# Kernel and sampling errors in a grid Poisson solver

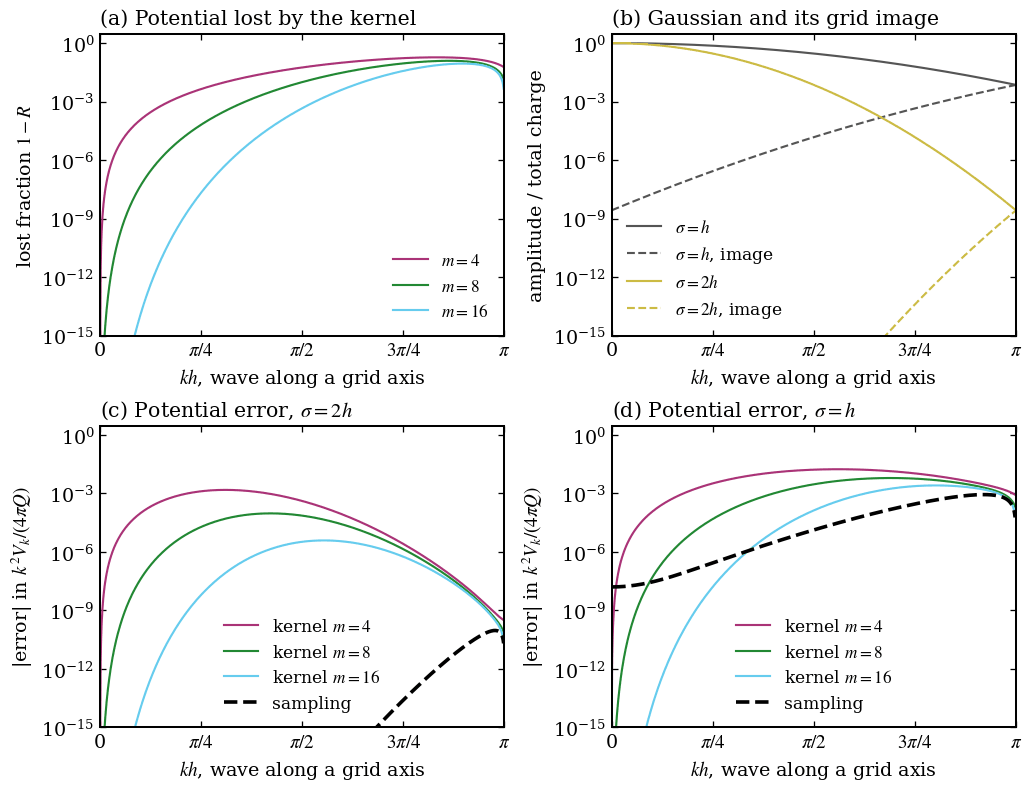

A Gaussian charge $Q$ of width $\sigma$, centred on a grid point, is sampled at spacing $h$. Its isolated potential is computed with interpolating scaling functions of order $m$. The curves are evaluated from formulas for waves $k$ along one grid axis; $R$ is the fraction of the potential the kernel keeps.

**1. At $\sigma=2h$, which error limits the potential?**

The kernel, at every order drawn. In (c), even the light blue maximum stands more than four decades above the dashed one. Sampling is negligible here.

**2. Going from (d) to (c) halves $h$ at fixed $\sigma$. Does $m=16$ gain its formal factor $2^{16}$?**

No. That factor is nearly five decades, but the light blue maximum drops by just under three. The law $1-R\propto(kh)^{16}$ holds only for small $kh$. Carry the position of the maximum in (d) up to (a): the loss there has almost levelled off. The sampling maximum, governed by the Gaussian's tail, falls by about seven decades.

**3. In (b) the grey image is strongest at $kh=\pi$. Why does the sampling error in (d) dip there?**

On grid points, a wave $k$ and its image $k-2\pi/h$ are the same wave. The exact potential contains the image too, weighted by $1/|k-2\pi/h|^2$; the grid weights it by $1/k^2$. At the zone face these weights coincide, so the strongest image does no harm.

**4. At $\sigma=h$, which error survives far from the charge?**

Sampling. Towards $k=0$ in (d) the kernel errors vanish as $k^m$, while the dashed curve levels off. A constant in $k^2V_k/(4\pi Q)$, with $V_k$ the potential's Fourier component, is a charge error, and so a false $1/r$ tail. Divide its left-edge height by that of the dashed grey curve in (b): the ratio is about six, one for each nearest reciprocal vector of the cubic grid. Raising $m$ cannot remove this small floor; refining $h$ can.